# Superlubricity scaling of a rigid flake

The lateral force on a rigid disc-shaped flake grows with the number $N$ of contact sites as $N$, $N^{1/4}$ or $N^{1/2}$. The exponent depends on whether the substrate is a matched aligned crystal, an unmatched or twisted crystal, or an amorphous surface. This page derives the three laws and the angular width of the aligned peak, then evaluates them for a MoS2 flake.

## 1. Premises and conventions

1. The flake is rigid. Its height and orientation are fixed, so its one remaining freedom is the in-plane translation $\mathbf s$. Thermal motion and inertia are left out.
2. The contact sites form a triangular lattice with constant $a$, one site per cell. The site density is $n=2/(\sqrt3a^2)$. The shortest reciprocal vectors have length $g_1=4\pi/(\sqrt3a)$.
3. The flake contains the sites $\mathbf r_j=\mathbf T+\mathbf u$ that lie in a disc of radius $R$ centred at the origin. Here $\mathbf T$ is a lattice vector, and $\mathbf u$ says where the edge cuts the lattice. Means over $\mathbf u$ are uniform over one cell and written $\langle\cdot\rangle_u$. The mean number of sites is $N=n\pi R^2$.
4. Every site feels the same substrate potential $V$, so $E(\mathbf s)=\sum_jV(\mathbf r_j+\mathbf s)$ and $\mathbf F=-\nabla_sE$.
5. A crystalline substrate is triangular with constant $a_s$, and its potential contains the first shell of reciprocal vectors:

$$V(\mathbf r)=U_0\sum_{k=1}^{3}\cos(\mathbf G_k\cdot\mathbf r+\varphi_k),\qquad |\mathbf G_k|=G=\frac{4\pi}{\sqrt3a_s}.$$

The angle between $\mathbf G_1$ and the nearest first-shell vector of the flake is the twist $\theta$. By sixfold symmetry $|\theta|\le30^\circ$ covers all orientations.

**Measure of friction.** We use the root mean square (rms) lateral force $F_{\rm rms}$. On a crystal the mean runs over $\mathbf s$. On an amorphous surface it runs over realisations of the surface.

## 2. From the site sum to the force

Write the three cosines as six exponentials with coefficients of modulus $U_0/2$, and define

$$S_k=\sum_je^{i\mathbf G_k\cdot\mathbf r_j}.$$

Then $E(\mathbf s)=\sum_{k=1}^6v_kS_ke^{i\mathbf G_k\cdot\mathbf s}$ with $|v_k|=U_0/2$. The gradient multiplies each term by $i\mathbf G_k$. Exponentials with different $\mathbf G_k$ are orthogonal in the mean over $\mathbf s$, so

$$F_{\rm rms}^2=\frac{G^2U_0^2}{4}\sum_{k=1}^{6}|S_k|^2. \tag{1}$$

The largest force $F_{\max}$ over all $\mathbf s$ obeys the same scaling. It is at least $F_{\rm rms}$. By the triangle and Cauchy–Schwarz inequalities for six terms,

$$F_{\rm rms}\le F_{\max}\le\sqrt6\,F_{\rm rms}.$$

A uniform applied force larger than $F_{\max}$ leaves the flake without an equilibrium position, which links this measure to static friction.

## 3. The lattice sum over a disc

Take one vector $\mathbf G$ of the first shell. As a function of $\mathbf u$, the sum $S$ is bounded and has the period of the flake lattice. Its Fourier coefficient at the flake's reciprocal vector $\mathbf g$ is

$$c_{\mathbf g}=n\int_{\rm cell}S(\mathbf u)e^{-i\mathbf g\cdot\mathbf u}\,d^2u
=n\int_{r<R}e^{i(\mathbf G-\mathbf g)\cdot\mathbf r}\,d^2r .$$

The second step joins the cells, shifted by all $\mathbf T$, into the whole plane and uses $e^{i\mathbf g\cdot\mathbf T}=1$.

With $q=|\mathbf G-\mathbf g|$, the angular integral gives $2\pi J_0(qr)$. The radial integral $\int_0^RrJ_0(qr)\,dr=RJ_1(qR)/q$ then yields

$$c_{\mathbf g}=\frac{2\pi nR\,J_1(qR)}{q}=N\,\frac{2J_1(qR)}{qR}. \tag{2}$$

At $q=0$ the value is $N$. Parseval's theorem gives the mean square

$$M(R)\equiv\langle|S|^2\rangle_u=N^2\sum_{\mathbf g}\left[\frac{2J_1(qR)}{qR}\right]^2. \tag{3}$$

The set of vectors $\mathbf g$ is invariant under rotation by $60^\circ$, so all six $\mathbf G_k$ have the same $M$. Equation (1) becomes

$$\langle F_{\rm rms}^2\rangle_u=\tfrac32G^2U_0^2\,M(R). \tag{4}$$

The sum over $\mathbf g$ has to be kept. Away from alignment its terms all grow with the same power of $R$, as section 5 shows.

## 4. Matched lattices: the aligned peak

Let $a_s=a$, so $G=g_1$. The first-shell vector $\mathbf g_0$ nearest to $\mathbf G$ lies at the distance

$$Q=\sqrt{G^2+G^2-2G^2\cos\theta}=2G\left|\sin\frac\theta2\right|.$$

Every other $\mathbf g$ lies at least $2G\sin15^\circ$ from $\mathbf G$:

- The other first-shell vectors make an angle of at least $30^\circ$ with $\mathbf G$.
- The origin is at distance $G$.
- All longer vectors have length at least $\sqrt3G$, hence distance at least $(\sqrt3-1)G$.

The function $xJ_1(x)^2$ is continuous and stays bounded at large $x$. Let $B$ be its least upper bound. The terms with $\mathbf g\ne\mathbf g_0$ in (3) then add up to at most

$$4\pi^2n^2BR\sum_{\mathbf g\neq\mathbf g_0}\frac1{|\mathbf G-\mathbf g|^3}.$$

This sum converges in two dimensions because the exponent 3 exceeds 2, and it is bounded uniformly in $\theta$. Therefore

$$M=N^2\left[\frac{2J_1(QR)}{QR}\right]^2+O(R). \tag{5}$$

At $\theta=0$ the bracket is 1. Since $N^2\propto R^4$, the first term dominates for large $R$, and

$$F_{\rm rms}\to\sqrt{\tfrac32}\,GU_0\,N. \tag{6}$$

**Width.** Let $x_h$ be the smallest positive root of $2J_1(x)/x=1/2$, which is $x_h=$ 2.22. The force falls to half its aligned value at $QR=x_h$. For large $R$ the sine may be replaced by its argument, so

$$\theta_h=\frac{x_h}{GR}=\frac{\sqrt3\,x_h}{4\pi}\,\frac aR . \tag{7}$$

The numerical factor in front of $a/R$ is 0.305. The peak narrows in inverse proportion to the flake radius.

**Unequal lattice constants.** In general

$$Q^2=G^2+g_1^2-2Gg_1\cos\theta .$$

At $\theta=0$ this leaves $Q=|G-g_1|$, which is nonzero. Rotational alignment alone therefore does not give the law (6). That law requires $\mathbf G$ to coincide with a reciprocal vector of the flake.

## 5. Twisted or mismatched crystals

Now hold the lattices and the twist fixed, with $\mathbf G$ different from every $\mathbf g$. Equation (3) can be written as

$$\frac{M(R)}R=4\pi^2n^2\sum_{\mathbf g}\frac{qR\,J_1(qR)^2}{q^3}. \tag{8}$$

Each numerator is at most $B$ and $\sum q^{-3}$ converges. Hence $M$ is bounded by a constant times $R$, and the force by a constant times $R^{1/2}\propto N^{1/4}$.

The prefactor follows from a mean over the radius. At large $x$,

$$xJ_1(x)^2=\frac1\pi\left[1+\cos\left(2x-\frac{3\pi}2\right)\right]+O(1/x),$$

so the long-run mean of $xJ_1(x)^2$ is $1/\pi$. The bound $B/q^3$ on each term allows the mean to be taken term by term:

$$\lim_{L\to\infty}\frac1L\int_0^L\frac{M(R)}R\,dR=4\pi n^2\sum_{\mathbf g}\frac1{|\mathbf G-\mathbf g|^3}.$$

Measure reciprocal vectors in units of $g_1$ and define the pure number

$$\Lambda=\sum_{\mathbf g}\frac{g_1^3}{|\mathbf G-\mathbf g|^3}.$$

Inserting $n$ and $g_1$ gives $n^2/g_1^3=\sqrt3/(16\pi^3a)$. The radius-smoothed mean square is therefore

$$\overline M=\frac{\sqrt3\,\Lambda}{4\pi^2}\,\frac Ra
=\frac{3^{3/4}\Lambda}{4\sqrt2\,\pi^{5/2}}\,N^{1/2}, \tag{9}$$

where the last step uses $N=2\pi R^2/(\sqrt3a^2)$. With (4),

$$\overline F_{\rm rms}=\sqrt{\tfrac32}\,GU_0\,\overline M^{1/2}\propto N^{1/4}. \tag{10}$$

The force at a particular radius oscillates about this smoothed law, because $J_1$ does.

## 6. Amorphous substrate

Replace premise 5 by a random potential with zero mean, whose statistics do not depend on position. Its covariance is taken as

$$C(\mathbf r)=\sigma^2e^{-r^2/2\ell^2}.$$

Differentiating once with respect to each of the two positions gives the covariance of the site forces:

$$K(\mathbf r)=-\nabla^2C=\frac{2\sigma^2}{\ell^2}\left(1-\frac{r^2}{2\ell^2}\right)e^{-r^2/2\ell^2}.$$

The mean square force is the sum of $K(\mathbf r_i-\mathbf r_j)$ over all pairs, including $i=j$. For a given separation $\mathbf T$, the mean number of ordered pairs in the disc is $nA(T)$. Here $A(T)$ is the overlap area of two discs of radius $R$ whose centres are $T$ apart. Thus

$$\langle F_{\rm rms}^2\rangle_u=n\sum_{\mathbf T}A(T)K(\mathbf T).$$

For $T<2R$ the derivative of the overlap area is $dA/dT=-\sqrt{4R^2-T^2}$, which lies between $-2R$ and 0. It follows that $0\le\pi R^2-A(T)\le2RT$ for all $T$. Since $\sum_{\mathbf T}T|K(\mathbf T)|$ converges, replacing $A(T)$ by $\pi R^2$ changes the result by $O(R)$:

$$\langle F_{\rm rms}^2\rangle_u=\frac{2\sigma^2}{\ell^2}\,\kappa N+O(R),\qquad
\kappa=\sum_{\mathbf T}\left(1-\frac{T^2}{2\ell^2}\right)e^{-T^2/2\ell^2}. \tag{11}$$

Poisson summation turns the correlation factor into

$$\kappa=\pi n\ell^4\sum_{\mathbf g}g^2e^{-\ell^2g^2/2},$$

which is positive. The leading term therefore does not vanish, and

$$F_{\rm rms}\to\frac{\sigma}{\ell}\sqrt{2\kappa N}\propto N^{1/2}. \tag{12}$$

## 7. Summary of the laws

| Substrate | Condition | Force |
|---|---|---|
| Matched crystal, aligned | $a_s=a$, $\theta=0$ | $\propto N$ |
| Twisted or mismatched crystal | $\mathbf G\ne\mathbf g$ for every $\mathbf g$ | $\propto N^{1/4}$, smoothed over radius |
| Amorphous surface | Gaussian covariance of section 6 | $\propto N^{1/2}$ |

## 8. Illustration: a MoS2 flake on three model substrates

**Inputs.** The flake has the in-plane lattice constant of 2H MoS2, $a=$ 3.16 Å at 300 K (compiled value, arXiv:1605.07067). We compare radii of 50 nm and 200 nm. The substrates are models:

- *Matched crystal:* $a_s=a$ and $\theta=0$.
- *Mismatched crystal, in the place of graphene:* an assumed lattice constant $a_s=$ 2.5 Å and $\theta=0$.
- *Amorphous surface, in the place of amorphous SiO2:* an assumed correlation length $\ell=$ 1 Å.

Both crystals have an assumed amplitude $U_0=$ 1 meV. The mean square of $V$ on a crystal is $3U_0^2/2$. We assume the same site-energy variance for the amorphous surface, so $\sigma=\sqrt{3/2}\,U_0=$ 1.22 meV.

**Lattice sum.** For the mismatched crystal, put $\rho=a/a_s=$ 1.26. In a basis of two first-shell vectors at $60^\circ$, with $\mathbf G$ along the first,

$$\Lambda=\sum_{k,l}\left[\left(\rho-k-\frac l2\right)^2+\frac{3l^2}4\right]^{-3/2}.$$

Let $\Lambda_m$ be the sum over $|k|,|l|\le m$. The cells centred on the omitted points fill the outside of a rhombus of half-width $m+\tfrac12$ in each index. The area integral of the inverse cube over this region is $c/(m+\tfrac12)$ with a constant $c$. Terms linear in the shift $\rho$ cancel between opposite points, and the next corrections are $O(m^{-3})$. Eliminating $c$ between $m=10$ and $m=20$ gives

$$\Lambda\simeq\frac{\tfrac{41}2\Lambda_{20}-\tfrac{21}2\Lambda_{10}}{10},$$

with the value 66.6. For the amorphous surface, (11) gives $\kappa=$ 0.837.

**Forces.** The table uses (6), (10) and (12), with forces in eV/Å.

| Quantity | $R=$ 50 nm | $R=$ 200 nm |
|---|---|---|
| Mean number of sites $N$ | 9.08 × 10⁴ | 1.45 × 10⁶ |
| Matched, aligned | 255 | 4090 |
| Mismatched crystal | 0.0764 | 0.153 |
| Amorphous | 0.478 | 1.91 |

The fourfold radius multiplies $N$ by 16. The three forces grow by factors of 16, 2 and 4, which are $16^1$, $16^{1/4}$ and $16^{1/2}$. At both radii the mismatched crystal gives the smallest force and the matched aligned crystal the largest.

For the matched crystal, (7) gives a half-width of 0.111 degrees at the smaller radius and 0.0276 degrees at the larger one. The forces rest on the assumed substrate parameters and are results of these models.

The plot below shows the rms force on the matched crystal against the twist, relative to its aligned value, from the leading term of (5) with $a_s=a=$ 3.16 Å. The force on the flake of radius 200 nm falls to half at about a quarter of the twist needed at 50 nm. Beyond the central peak, both curves pass through zeros and weaker side maxima.

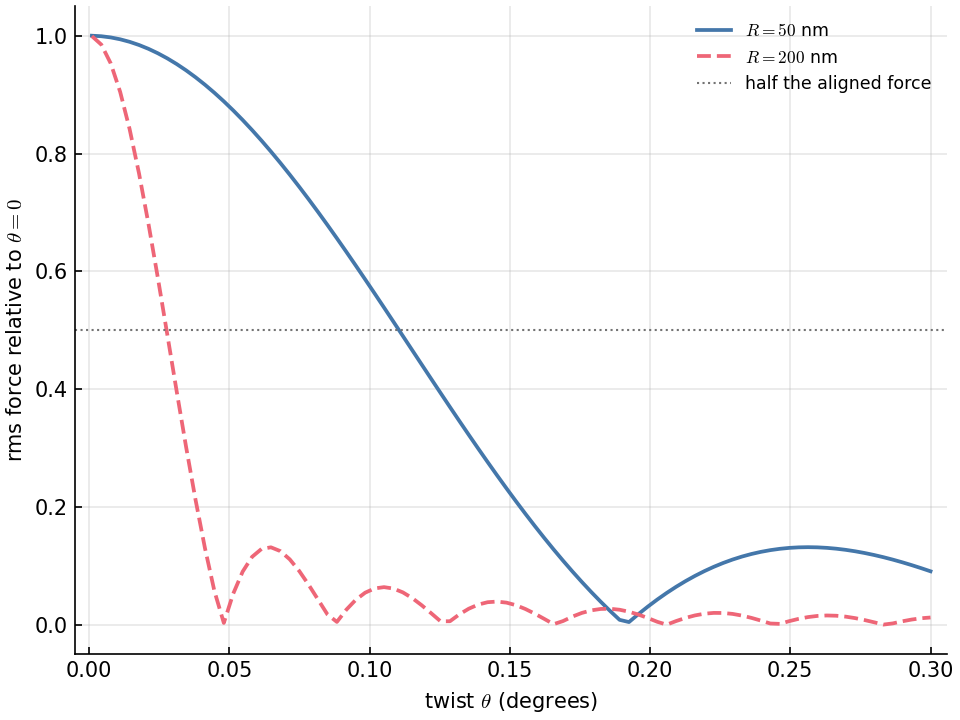

